\section*{Positive entropy production for Cattaneo conduction}

In Cattaneo conduction the heat flux is a state variable beside the temperature. To second order in the departure from equilibrium, the entropy density that obeys a local second law depends on both. We derive this density, its flux and its production to that order, and then follow them in a model silicon film after a heat pulse. At each pause marked \textbf{Predict}, work out an answer before reading on.

\subsection*{1. Premises and conventions}

\textbf{Medium.} The conductor is rigid, at rest, homogeneous and isotropic, and it contains no heat source for $t>0$. Its internal energy per volume $u$ obeys $du=c\,dT$, with a constant heat capacity per volume $c>0$. Out of equilibrium, the absolute temperature $T>0$ is defined as the temperature of the equilibrium state that has the same $u$. With $\mathbf q$ the heat flux (energy per area and time), conservation of energy reads
\begin{equation}
c\,\partial_t T+\nabla\cdot\mathbf q=0 .
\label{eq:energy}
\end{equation}

\textbf{Flux law.} The flux obeys the linear Cattaneo law
\begin{equation}
\tau\,\partial_t\mathbf q+\mathbf q=-k\,\nabla T ,
\label{eq:cattaneo}
\end{equation}
with a constant conductivity $k>0$ and a constant relaxation time $\tau>0$. Setting $\tau=0$ gives Fourier's law. We write $q^2=\mathbf q\cdot\mathbf q$.

\textbf{Solutions.} The fields are twice continuously differentiable. Both equations are of first order in time, so $T$ and $\mathbf q$ are prescribed independently at an initial instant. In particular, the initial values of $T$, $\mathbf q$, $\nabla T$ and $\nabla\cdot\mathbf q$ at one interior point can be chosen independently of each other.

\textbf{Entropy.} The entropy per volume $s$ and the entropy flux $\mathbf J$ are smooth, isotropic functions of the local values of $T$ and $\mathbf q$, with no dependence on their gradients. At $\mathbf q=0$ the density equals its equilibrium value, which follows from the Gibbs relation $ds_{\mathrm{eq}}=du/T$:
\begin{equation}
s_{\mathrm{eq}}=c\ln\frac{T}{T_0}.
\label{eq:seq}
\end{equation}
Here $T_0$ is a fixed reference temperature, at which we place the zero of entropy. The local entropy production $\sigma$ is defined by the balance
\begin{equation}
\sigma=\partial_t s+\nabla\cdot\mathbf J .
\label{eq:balance}
\end{equation}
A pair $(s,\mathbf J)$ obeys the local second law if $\sigma\ge0$ at every point of every solution.

\textbf{Small departures.} Put $\theta=T-T_0$. Equations \eqref{eq:energy} and \eqref{eq:cattaneo} are linear and homogeneous in $\theta$ and $\mathbf q$, so multiplying a solution by a number $\varepsilon$ gives another solution. A term that scales as $\varepsilon^n$ is said to be of order $n$, and a superscript $(2)$ denotes the sum of all terms up to and including second order. The linearized theory keeps $s$, $\mathbf J$ and $\sigma$ to this order and requires $\sigma^{(2)}\ge0$.

\subsection*{2. The flux depends on earlier gradients}

\begin{quote}
\textbf{Predict.} The temperature gradient at some point passes through zero. Must the heat flux there vanish at the same instant? Treat Eq.~\eqref{eq:cattaneo} as an ordinary differential equation in time.
\end{quote}

Multiplying Eq.~\eqref{eq:cattaneo} by $e^{t/\tau}/\tau$ turns its left side into $\partial_t(e^{t/\tau}\mathbf q)$. Integration from $0$ to $t$ at a fixed position gives
\begin{equation}
\mathbf q(t)=\mathbf q(0)\,e^{-t/\tau}-\frac{k}{\tau}\int_0^t e^{-(t-t')/\tau}\,\nabla T(t')\,dt' .
\label{eq:memory}
\end{equation}
The flux is therefore fixed by its initial value and by a weighted sum of earlier gradients. It need not vanish when the present gradient does. Suppose that the flux points down the gradient just before the gradient reverses, and that it is nonzero at the instant of reversal. The flux then keeps its direction for a while by continuity, and during that interval heat flows from colder to warmer places.

\subsection*{3. The equilibrium entropy fails the local second law}

\begin{quote}
\textbf{Predict.} Try $s=s_{\mathrm{eq}}$ and $\mathbf J=\mathbf q/T$. Which scalar product will set the sign of the production?
\end{quote}

Differentiate Eq.~\eqref{eq:seq} and use the energy balance:
\begin{equation}
\partial_t s_{\mathrm{eq}}=\frac{c}{T}\,\partial_tT=-\frac{\nabla\cdot\mathbf q}{T}.
\end{equation}
The product rule gives the divergence of the trial flux:
\begin{equation}
\nabla\cdot\frac{\mathbf q}{T}=\frac{\nabla\cdot\mathbf q}{T}-\frac{\mathbf q\cdot\nabla T}{T^2}.
\end{equation}
In the sum the terms with $\nabla\cdot\mathbf q$ cancel, which leaves
\begin{equation}
\sigma_{\mathrm{eq}}\equiv\partial_t s_{\mathrm{eq}}+\nabla\cdot\frac{\mathbf q}{T}=-\frac{\mathbf q\cdot\nabla T}{T^2}.
\label{eq:sigeq}
\end{equation}
No flux law has been used so far. With Fourier's law, $\nabla T=-\mathbf q/k$, the right side becomes $q^2/(kT^2)$ and cannot be negative. With the Cattaneo law we may choose initial data in which $\mathbf q$ points along $\nabla T$, and then $\sigma_{\mathrm{eq}}<0$. Scaling these data by a small $\varepsilon$ leaves the sign unchanged, so the trial pair fails however close the conductor is to equilibrium.

To locate the term responsible, solve Eq.~\eqref{eq:cattaneo} for the gradient, $\nabla T=-(\mathbf q+\tau\,\partial_t\mathbf q)/k$, and use $\mathbf q\cdot\partial_t\mathbf q=\tfrac12\partial_t q^2$:
\begin{equation}
\sigma_{\mathrm{eq}}=\frac{q^2}{kT^2}+\frac{\tau}{2kT^2}\,\partial_t q^2 .
\label{eq:split}
\end{equation}
The first term is non-negative. The second has the sign of $\partial_t q^2$, and it outweighs the first when $q^2$ falls faster than at the rate $2q^2/\tau$.

\subsection*{4. The general entropy and flux to second order}

The second term in Eq.~\eqref{eq:split} contains the time derivative of a function of the state, so we look for a density that includes such a function.

\begin{quote}
\textbf{Predict.} List the terms containing $\mathbf q$ that isotropy allows in the scalar $s$ and in the vector $\mathbf J$, up to second order. How many unknown coefficients are there?
\end{quote}

An isotropic scalar is unchanged when $\mathbf q$ is rotated, so it depends on $\mathbf q$ through $q^2$. This excludes terms linear in $\mathbf q$, with or without a factor $\theta$, and leaves one new term of second order, a multiple of $q^2$. The terms without $\mathbf q$ are fixed by Eq.~\eqref{eq:seq} and the series $\ln(1+y)=y-y^2/2+\dots$ with $y=\theta/T_0$. Hence
\begin{equation}
s^{(2)}=\frac{c\,\theta}{T_0}-\frac{c\,\theta^2}{2T_0^2}-\frac{\alpha}{2}\,q^2 ,
\label{eq:trials}
\end{equation}
where $\alpha$ is a constant whose sign is still open. The first two terms make up $s_{\mathrm{eq}}^{(2)}$.

A rotation about the direction of $\mathbf q$ leaves the local state unchanged, so it must leave $\mathbf J$ unchanged. Thus $\mathbf J$ is $\mathbf q$ times a scalar function of $\theta$ and $q^2$, and to second order
\begin{equation}
\mathbf J^{(2)}=(\beta_0+\beta_1\theta)\,\mathbf q .
\label{eq:trialJ}
\end{equation}
There are three unknown constants: $\alpha$, $\beta_0$ and $\beta_1$.

Now form the balance \eqref{eq:balance}. The chain rule gives
\begin{equation}
\partial_t s^{(2)}=\left(\frac1{T_0}-\frac{\theta}{T_0^2}\right)c\,\partial_t\theta-\alpha\,\mathbf q\cdot\partial_t\mathbf q .
\end{equation}
The equations of motion supply $c\,\partial_t\theta=-\nabla\cdot\mathbf q$ and $\partial_t\mathbf q=-(\mathbf q+k\nabla\theta)/\tau$, so that
\begin{equation}
\partial_t s^{(2)}=-\left(\frac1{T_0}-\frac{\theta}{T_0^2}\right)\nabla\cdot\mathbf q+\frac{\alpha}{\tau}\,q^2+\frac{\alpha k}{\tau}\,\mathbf q\cdot\nabla\theta .
\end{equation}
The product rule applied to Eq.~\eqref{eq:trialJ} gives
\begin{equation}
\nabla\cdot\mathbf J^{(2)}=(\beta_0+\beta_1\theta)\,\nabla\cdot\mathbf q+\beta_1\,\mathbf q\cdot\nabla\theta .
\end{equation}
Adding the last two equations and collecting like terms, we find
\begin{equation}
\begin{aligned}
\sigma^{(2)}={}&\left[\beta_0-\frac1{T_0}+\left(\beta_1+\frac1{T_0^2}\right)\theta\right]\nabla\cdot\mathbf q\\
&+\left(\frac{\alpha k}{\tau}+\beta_1\right)\mathbf q\cdot\nabla\theta+\frac{\alpha}{\tau}\,q^2 .
\end{aligned}
\label{eq:general}
\end{equation}

\subsection*{5. The second law fixes all three constants}

\begin{quote}
\textbf{Predict.} Which terms of Eq.~\eqref{eq:general} can be given either sign by a choice of initial data? What must happen to their coefficients?
\end{quote}

First choose data with $\mathbf q=0$ at the point considered. The second line of Eq.~\eqref{eq:general} then vanishes there, while $\nabla\cdot\mathbf q$ can still have either sign. The production is non-negative for both signs if and only if the square bracket is zero. This must hold for every $\theta$ in an interval around zero, so
\begin{equation}
\beta_0=\frac1{T_0},\qquad \beta_1=-\frac1{T_0^2}.
\label{eq:betas}
\end{equation}
These are the first two coefficients in the expansion of $1/(T_0+\theta)$. The entropy flux thus agrees with $\mathbf q/T$ to second order, as a consequence of the second law.

Next choose data with $\mathbf q\ne0$ and $\nabla\theta=\lambda\mathbf q$ at the point, where $\lambda$ is any real constant of the appropriate dimension. With Eq.~\eqref{eq:betas}, the production becomes
\begin{equation}
\sigma^{(2)}=\left[\frac{\alpha}{\tau}+\lambda\left(\frac{\alpha k}{\tau}-\frac1{T_0^2}\right)\right]q^2 .
\end{equation}
A linear function of $\lambda$ takes negative values unless its slope is zero. Therefore
\begin{equation}
\alpha=\frac{\tau}{kT_0^2},
\label{eq:alpha}
\end{equation}
and the remaining term of Eq.~\eqref{eq:general} is $\alpha q^2/\tau=q^2/(kT_0^2)$. Since $k>0$, the necessary conditions \eqref{eq:betas} and \eqref{eq:alpha} are also sufficient.

\textbf{Result.} For the linear Cattaneo law with constant coefficients, the extended entropy density and the entropy flux
\begin{equation}
s^{(2)}=s_{\mathrm{eq}}^{(2)}-\frac{\tau q^2}{2kT_0^2},\qquad
\mathbf J^{(2)}=\frac{\mathbf q}{T_0}\left(1-\frac{\theta}{T_0}\right)
\label{eq:pair}
\end{equation}
satisfy, on every solution,
\begin{equation}
\boxed{\;\partial_t s^{(2)}+\nabla\cdot\mathbf J^{(2)}=\sigma^{(2)}=\frac{q^2}{kT_0^2}\ge0\;}
\label{eq:result}
\end{equation}
The production vanishes where $\mathbf q=0$ and is positive elsewhere. Under the premises of Section 1, no other second-order pair obeys the local second law. Setting $\tau=0$ removes the flux term from the density and returns the Fourier production $k|\nabla\theta|^2/T_0^2$.

\begin{quote}
\textbf{Predict.} Where heat flows from cold to hot, the production of equilibrium entropy is negative. Which change of the state makes up the difference?
\end{quote}

The scalar product of Eq.~\eqref{eq:cattaneo} with $\mathbf q/(kT_0^2)$ gives the rate of change of the flux term:
\begin{equation}
\partial_t\left(-\frac{\tau q^2}{2kT_0^2}\right)=\frac{q^2}{kT_0^2}+\frac{\mathbf q\cdot\nabla\theta}{T_0^2}.
\label{eq:exchange}
\end{equation}
The last term is the negative of the second-order part of Eq.~\eqref{eq:sigeq}. It therefore describes an exchange between the two parts of $s^{(2)}$ and drops out of their sum. When $\mathbf q\cdot\nabla\theta>0$, the opposing gradient speeds up the decay of the flux. The negative flux term then rises toward zero fast enough to cover the loss of equilibrium entropy, with $q^2/(kT_0^2)$ left over.

\subsection*{6. Restoring the local temperature}

Consider the unexpanded expressions
\begin{equation}
s=s_{\mathrm{eq}}-\frac{\tau q^2}{2kT^2},\qquad \mathbf J=\frac{\mathbf q}{T}.
\label{eq:full}
\end{equation}
Because $q^2$ is already of second order, replacing $T_0$ by $T$ in its coefficient changes terms of third and higher order. The pair \eqref{eq:full} thus reduces to the pair \eqref{eq:pair} at second order.

\begin{quote}
\textbf{Predict.} With $k$ and $\tau$ constant, is the production of the pair \eqref{eq:full} equal to $q^2/(kT^2)$ at finite amplitude? Count the time-dependent factors in the flux term.
\end{quote}

Both $q^2$ and $T^{-2}$ depend on time, so the derivative has two terms:
\begin{equation}
\partial_t\left(-\frac{\tau q^2}{2kT^2}\right)=-\frac{\tau}{2kT^2}\,\partial_tq^2+\frac{\tau q^2}{kT^3}\,\partial_tT .
\end{equation}
Adding this to Eq.~\eqref{eq:split} cancels the terms with $\partial_tq^2$ and leaves
\begin{equation}
\sigma=\frac{q^2}{kT^2}\left(1+\frac{\tau\,\partial_tT}{T}\right)
=\frac{q^2}{kT^2}\left(1-\frac{\tau\,\nabla\cdot\mathbf q}{cT}\right),
\label{eq:fullsigma}
\end{equation}
where the second form uses Eq.~\eqref{eq:energy}. The extra term is of third order. The statement that the density \eqref{eq:full} has flux $\mathbf q/T$ and production $q^2/(kT^2)$ therefore holds through second order, and Eq.~\eqref{eq:result} is its content at that order.

At finite amplitude, and at a point with $\mathbf q\ne0$, the production \eqref{eq:fullsigma} is non-negative if and only if
\begin{equation}
-\tau\,\partial_tT\le T .
\label{eq:condition}
\end{equation}
In words, the local cooling rate must not exceed $T/\tau$. Initial data with $\nabla\cdot\mathbf q>cT/\tau$ violate this condition, so it has to be checked for a given solution of finite amplitude.

\subsection*{7. An insulated body}

Let the conductor occupy a bounded volume $V$ with a piecewise smooth boundary, on which the normal component of $\mathbf q$ vanishes. Write $S$ for the volume integral of $s^{(2)}$ and $S_{\mathrm{eq}}$ for that of $s_{\mathrm{eq}}^{(2)}$.

\begin{quote}
\textbf{Predict.} Which state has the largest $S$ at a given energy? Can a solution move away from that state?
\end{quote}

The flux $\mathbf J^{(2)}$ is parallel to $\mathbf q$, so no entropy crosses the boundary. Integrating Eq.~\eqref{eq:result} and applying the divergence theorem gives
\begin{equation}
\frac{dS}{dt}=\int_V\frac{q^2}{kT_0^2}\,dV\ge0 .
\label{eq:global}
\end{equation}
The same theorem applied to Eq.~\eqref{eq:energy} shows that the volume average $\bar\theta$ is constant. Insert $\theta=\bar\theta+(\theta-\bar\theta)$ into $s^{(2)}$. The terms linear in $\theta-\bar\theta$ integrate to zero, and so
\begin{equation}
S=S_{\mathrm u}-W,\qquad S_{\mathrm u}=cV\left(\frac{\bar\theta}{T_0}-\frac{\bar\theta^2}{2T_0^2}\right),
\end{equation}
with the entropy deficit
\begin{equation}
W=\frac1{2T_0^2}\int_V\left[c\,(\theta-\bar\theta)^2+\frac{\tau}{k}\,q^2\right]dV\ge0 .
\label{eq:W}
\end{equation}
The deficit vanishes if and only if the temperature is uniform and the flux is zero. That state therefore has the largest entropy, $S_{\mathrm u}$, at the given energy. Since $S_{\mathrm u}$ is constant, Eq.~\eqref{eq:global} gives $dW/dt\le0$: the mean-square distance from equilibrium defined by Eq.~\eqref{eq:W} cannot grow.

Uniqueness follows as well. The difference of two solutions with the same initial data is a solution with $\bar\theta=0$ and $W=0$ at $t=0$. Its deficit can neither grow nor become negative, so the two solutions coincide.

\subsection*{8. A film after a heat pulse}

Take a film $0\le x\le L$ with insulated faces and with fields that depend on $x$ and $t$ alone. Entropies are now counted per area of film, so $L$ replaces $V$. A picosecond pulse deposits the energy $\Phi$ per area. We represent the pulse by the state it is assumed to leave at $t=0$:
\begin{equation}
\theta(x,0)=A\,(1+\cos\kappa x),\qquad q(x,0)=0,\qquad \kappa=\frac{\pi}{L}.
\label{eq:initial}
\end{equation}
Here $q$ is the $x$ component of the flux. The front face, $x=0$, is raised by twice the amplitude $A$, to a temperature we call $T_{\max}$, and the rear face is still at $T_0$. The cosine integrates to zero across the film, so $\bar\theta=A$ and $A=\Phi/(cL)$.

\begin{quote}
\textbf{Predict.} Which spatial form of the flux is compatible with this temperature profile and with the insulated faces?
\end{quote}

The gradient of the cosine is proportional to $\sin\kappa x$, which vanishes at both faces. Define the speed $v=\sqrt{k/(c\tau)}$ and the frequency $\omega_0=v\kappa$, and try
\begin{equation}
\theta=A\,[1+f(t)\cos\kappa x],\qquad q=cvA\,g(t)\sin\kappa x ,
\label{eq:mode}
\end{equation}
with dimensionless amplitudes that start from $f(0)=1$ and $g(0)=0$. A dot will denote a time derivative. Equation \eqref{eq:energy} gives $\dot f+v\kappa g=0$, and Eq.~\eqref{eq:cattaneo} gives $cv(\tau\dot g+g)=k\kappa f$. With $k=cv^2\tau$ these become
\begin{equation}
\dot f=-\omega_0\,g,\qquad \dot g=\omega_0\,f-\frac{g}{\tau}.
\label{eq:fg}
\end{equation}
Eliminating $g$ gives $\ddot f+\dot f/\tau+\omega_0^2f=0$. Its characteristic roots are $-\gamma\pm i\omega$, where
\begin{equation}
\gamma=\frac1{2\tau},\qquad \omega=\sqrt{\omega_0^2-\gamma^2}.
\end{equation}
We take $\omega_0>\gamma$, which is equivalent to $L<2\pi v\tau$. The initial values $f(0)=1$ and $\dot f(0)=0$ then select
\begin{equation}
f=e^{-\gamma t}\left(\cos\omega t+\frac{\gamma}{\omega}\sin\omega t\right),\qquad
g=\frac{\omega_0}{\omega}\,e^{-\gamma t}\sin\omega t .
\label{eq:solution}
\end{equation}
By the uniqueness shown in Section 7, this is the solution for the data \eqref{eq:initial}.

Insert Eq.~\eqref{eq:mode} into Eq.~\eqref{eq:W}. Both $\cos^2\kappa x$ and $\sin^2\kappa x$ integrate to $L/2$, and $\tau c^2v^2/k=c$, so
\begin{equation}
W=\Delta S\,(f^2+g^2),\qquad \Delta S=\frac{cLA^2}{4T_0^2}.
\label{eq:DS}
\end{equation}
The part with $g^2$ comes from the flux term and is absent from $S_{\mathrm{eq}}$. Both entropies start from the value $S_0=S_{\mathrm u}-\Delta S$, and
\begin{equation}
\frac{S_{\mathrm{eq}}-S_0}{\Delta S}=1-f^2,\qquad
\frac{S-S_0}{\Delta S}=1-f^2-g^2 .
\label{eq:gains}
\end{equation}

\begin{quote}
\textbf{Predict.} Differentiate both expressions with the help of Eq.~\eqref{eq:fg}. During which interval does $S_{\mathrm{eq}}$ first decrease, and what does $S$ do meanwhile?
\end{quote}

The derivative of $f^2$ is $-2\omega_0fg$, and that of $g^2$ is $2\omega_0fg-2g^2/\tau$. Hence
\begin{equation}
\frac{dS_{\mathrm{eq}}}{dt}=2\omega_0\,\Delta S\,fg,\qquad
\frac{dS}{dt}=\frac{2\,\Delta S}{\tau}\,g^2\ge0 .
\label{eq:rates}
\end{equation}
The second rate equals the integral of $q^2/(kT_0^2)$ across the film, as Eq.~\eqref{eq:global} requires. The first is negative when $f$ and $g$ have opposite signs. By Eq.~\eqref{eq:solution}, the first zero of $f$ and the first zero of $g$ after the start lie at
\begin{equation}
t_1=\frac{\pi-\arctan(\omega/\gamma)}{\omega},\qquad t_2=\frac{\pi}{\omega},
\label{eq:times}
\end{equation}
respectively. Successive zeros of $f$ are $\pi/\omega$ apart, so $f<0$ and $g>0$ throughout $t_1<t<t_2$. In this interval the rear face is the warmer one, yet heat still flows toward it.

At $t_1$ we have $\sin\omega t_1=\omega/\omega_0$ and therefore $g=e^{-\gamma t_1}$. At $t_2$ we have $f=-e^{-\gamma t_2}$. Equation \eqref{eq:gains}, with $2\gamma=1/\tau$, then gives
\begin{equation}
\begin{aligned}
S_{\mathrm{eq}}(t_2)-S_{\mathrm{eq}}(t_1)&=-\Delta S\,e^{-t_2/\tau}<0,\\
S(t_2)-S(t_1)&=\Delta S\left(e^{-t_1/\tau}-e^{-t_2/\tau}\right)>0 .
\end{aligned}
\label{eq:changes}
\end{equation}

\begin{quote}
\textbf{Predict.} Does the total entropy produced during the whole relaxation depend on $k$ or on $\tau$?
\end{quote}

Writing $\sin^2\omega t=(1-\cos2\omega t)/2$ and integrating each term gives
\begin{equation}
\int_0^\infty g^2\,dt=\frac{\omega_0^2}{2\omega^2}\left(\frac1{2\gamma}-\frac{\gamma}{2\omega_0^2}\right)=\frac1{4\gamma}=\frac{\tau}{2}.
\end{equation}
By Eq.~\eqref{eq:rates} the total production is $\Delta S$, which contains neither $k$ nor $\tau$. The flux vanishes in the initial and final states, so $S$ and $S_{\mathrm{eq}}$ have the same total gain.

It remains to check the finite-amplitude condition \eqref{eq:condition}. Because $W$ cannot grow, $f^2+g^2\le1$. It follows that $T_0\le T\le T_{\max}$ and that $|\partial_tT|\le A\omega_0|g|\le A\omega_0$. Thus
\begin{equation}
\left|\frac{\tau\,\partial_tT}{T}\right|\le\eta,\qquad \eta=\frac{\omega_0\tau A}{T_0}.
\label{eq:eta}
\end{equation}
For $\eta<1$, dividing Eq.~\eqref{eq:fullsigma} by the production in Eq.~\eqref{eq:result} gives, wherever $q\ne0$,
\begin{equation}
0<(1-\eta)\,\frac{T_0^2}{T_{\max}^2}\le\frac{\sigma}{\sigma^{(2)}}\le1+\eta .
\label{eq:bounds}
\end{equation}

\subsection*{9. Numerical illustration: a model silicon film}

Let the film have thickness $L=50$ nm and reference temperature $T_0=300$ K, and let it absorb $\Phi=0.4$ J/m$^2$ from the pulse. We assign to it the conductivity of bulk silicon, $k=130$ W/(m K), a compiled value (Ioffe Institute). The heat capacity $c=1.6$ J/(cm$^3$ K) and the relaxation time $\tau=30$ ps are assumed parameters. The results below rest on them and on the assumed initial state, and they describe this model film.

The mean temperature rise is $A=5$ K. The length $v\tau$ is $49.4$ nm, so the film is thinner than the limit $2\pi v\tau=310$ nm and its temperature profile oscillates, with $\omega_0\tau=3.10$ and $\omega\tau=3.06$. Equation \eqref{eq:times} gives $t_1=17.0$ ps and $t_2=30.8$ ps. The total entropy to be produced is $\Delta S=0.556$ nJ/(cm$^2$ K).

\begin{quote}
\textbf{Predict.} At $t_1$ the temperature is uniform. Has the film reached equilibrium? Decide which of the two entropies has reached its final value, then compare with the table.
\end{quote}

Equations \eqref{eq:solution} and \eqref{eq:gains} give the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
$t$ (ps) & $f$ & $g$ & $(S_{\mathrm{eq}}-S_0)/\Delta S$ & $(S-S_0)/\Delta S$\\
\hline
$0$ & $1$ & $0$ & $0$ & $0$\\
$10$ & $0.560$ & $0.731$ & $0.686$ & $0.151$\\
$17.0$ ($t_1$) & $0$ & $0.754$ & $1$ & $0.432$\\
$25$ & $-0.488$ & $0.372$ & $0.762$ & $0.624$\\
$30.8$ ($t_2$) & $-0.599$ & $0$ & $0.642$ & $0.642$\\
$\infty$ & $0$ & $0$ & $1$ & $1$\\
\hline
\end{tabular}
\end{center}

At $t_1$ the equilibrium entropy has already reached its final value, but the film is not in equilibrium: its midplane carries a flux of $9.92$ GW/m$^2$. The extended entropy has made $43.2$\% of its total gain. The flux goes on to make the rear face warmer than the front face, by $5.99$ K at $t_2$. Between $t_1$ and $t_2$, by Eq.~\eqref{eq:changes}, the equilibrium entropy of the insulated film falls by $0.199$ nJ/(cm$^2$ K), while the extended entropy rises by $0.116$ nJ/(cm$^2$ K).

The amplitude parameter of Eq.~\eqref{eq:eta} is $\eta=0.0517$, which is less than $1$, so condition \eqref{eq:condition} holds throughout the relaxation. By Eq.~\eqref{eq:bounds}, the unexpanded production lies between $0.888$ and $1.05$ times $q^2/(kT_0^2)$. In this model film both forms of the extended entropy therefore have non-negative production at every depth and time, including the interval in which heat flows from cold to hot.

Equation \eqref{eq:gains} gives the two second-order entropy gains throughout the relaxation, and the figure shows them for the model film, with $\tau=30$ ps and $\omega_0\tau=3.10$. The equilibrium entropy $S_{\mathrm{eq}}$ reaches its final value whenever the temperature is uniform and then falls while heat flows from cold to hot, first between $t_1$ and $t_2$, whereas the extended entropy $S$ never decreases. The gap between the curves is $g^2$, so they touch whenever the flux vanishes, and at those instants $S$ has zero slope.

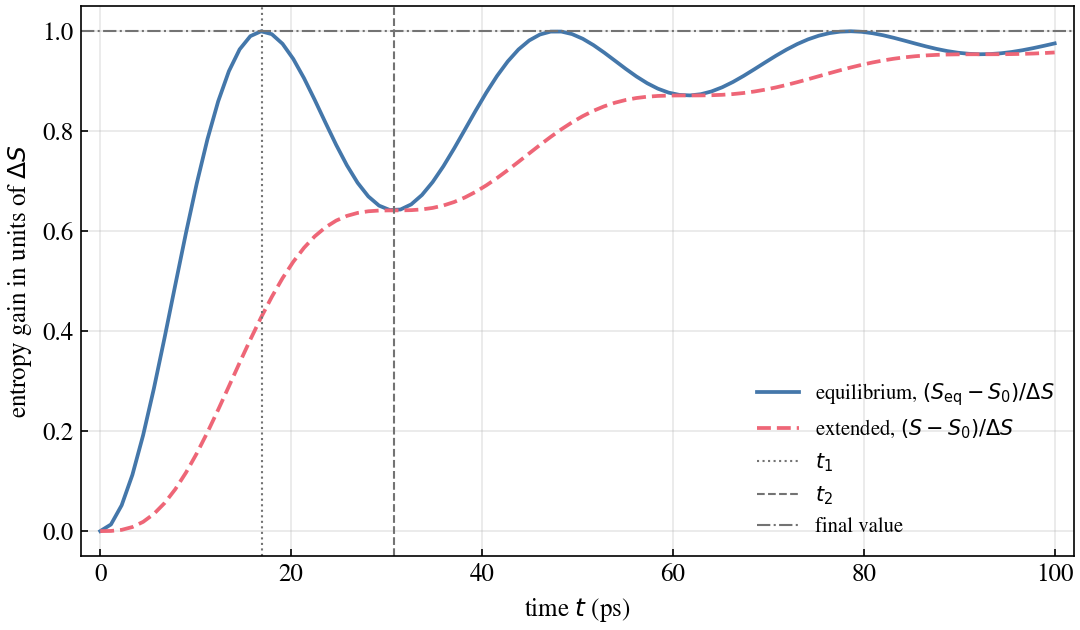

